# The field behind three electron densities

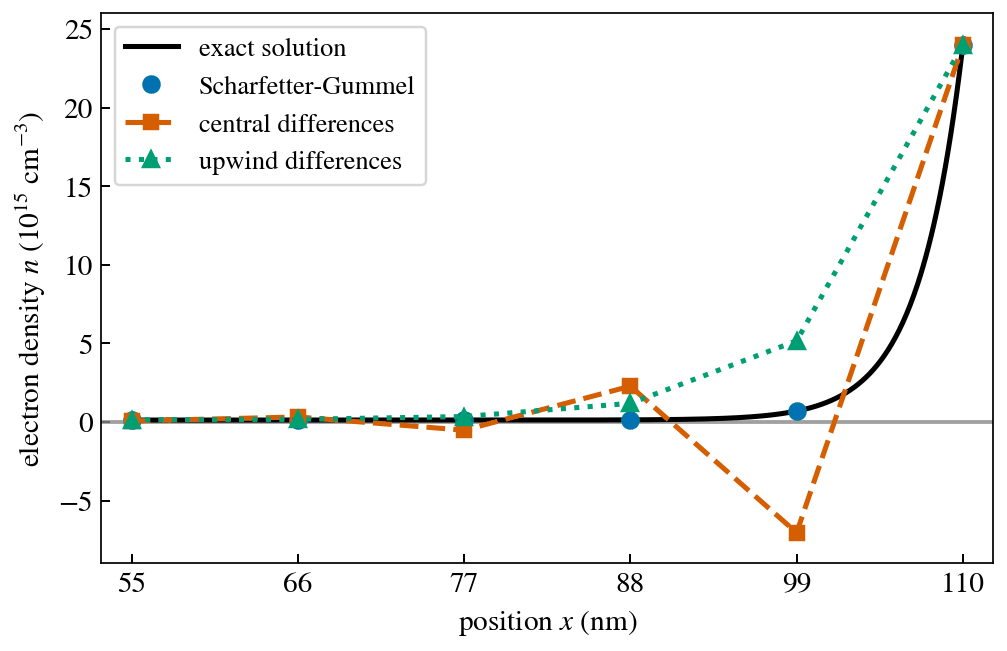

## Exercise

The figure shows a model semiconductor at 293 K, with a mobility close to that of silicon. Between 55 and 110 nm the electrostatic potential rises linearly to the right; it is prescribed and does not respond to the electrons. The steady-state continuity equation was solved exactly and on a mesh of spacing $h = 11$ nm. Recombination within one interval is weak enough to neglect.

Let $d > 0$ be the potential step per interval divided by $V_t = k_BT/q = 25.25$ mV. With diffusion coefficient $D$, two of the schemes write the current density as

$$J=\frac{qD}{h}\left(n_{i+1}P-n_iQ\right)$$

- central: $P=1-d/2,\quad Q=1+d/2$
- upwind: $P=1,\quad Q=1+d$

**(a)** Find $d$ and the field strength from the orange markers.

**(b)** Do the teal markers and the black curve imply the same field?

**(c)** The spacing is halved. Is the central density at the new node next to the right end positive? Is it accurate?

## Solution

**(a)** Far from the right end the density settles on a plateau, $n_p \approx 0.1$ (all densities in $10^{15}$ cm⁻³). The plateau carries the same current as the steep layer, so subtracting it removes $J$. The excess $\delta_i=n_i-n_p$ then obeys $\delta_{i+1}P=\delta_iQ$, and one step to the left multiplies it by $P/Q$.

The orange markers at 99 and 110 nm lie at about −7.0 and 24:

$$\frac{1-d/2}{1+d/2}=\frac{-7.0-0.1}{24-0.1}=-0.297 \;\Rightarrow\; d=\frac{2(1.297)}{0.703}\approx3.7$$

The field strength is $3.7\times0.02525\ \text{V}/11\ \text{nm}\approx8.5\times10^{6}$ V/m. The impossible negative density still encodes the correct field.

**(b)** Teal at 99 nm reads about 5.2, so

$$\frac{1}{1+d}=\frac{5.1}{23.9}=0.213\;\Rightarrow\; d\approx3.7.$$

For the exact equation, constant current makes the excess fall by $e^{-d}$ per interval. The black curve passes through about 0.7 at 99 nm, giving $d=\ln(23.9/0.6)\approx3.7$, though this small reading is uncertain by a few tenths in $d$.

So all three agree on the field. They differ in how they turn it into a decay factor: the central and upwind factors are rational approximations to $e^{-d}$, good only for small $d$. The Scharfetter-Gummel flux has the factor $e^{-d}$ built in, which is why the blue markers sit on the curve even on this coarse mesh.

**(c)** Now $d\approx1.85$. The central factor is $0.075/1.925\approx0.039$, which is positive, so the density at 104.5 nm becomes

$$n\approx0.1+23.9\times0.039\approx1.0.$$

The black curve there is at nearly 4. Crossing below $d=2$ removes the sign changes, but the density is still too small by a factor of about four. A positive, smooth-looking result is therefore no proof that the mesh resolves the layer.

Timing: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
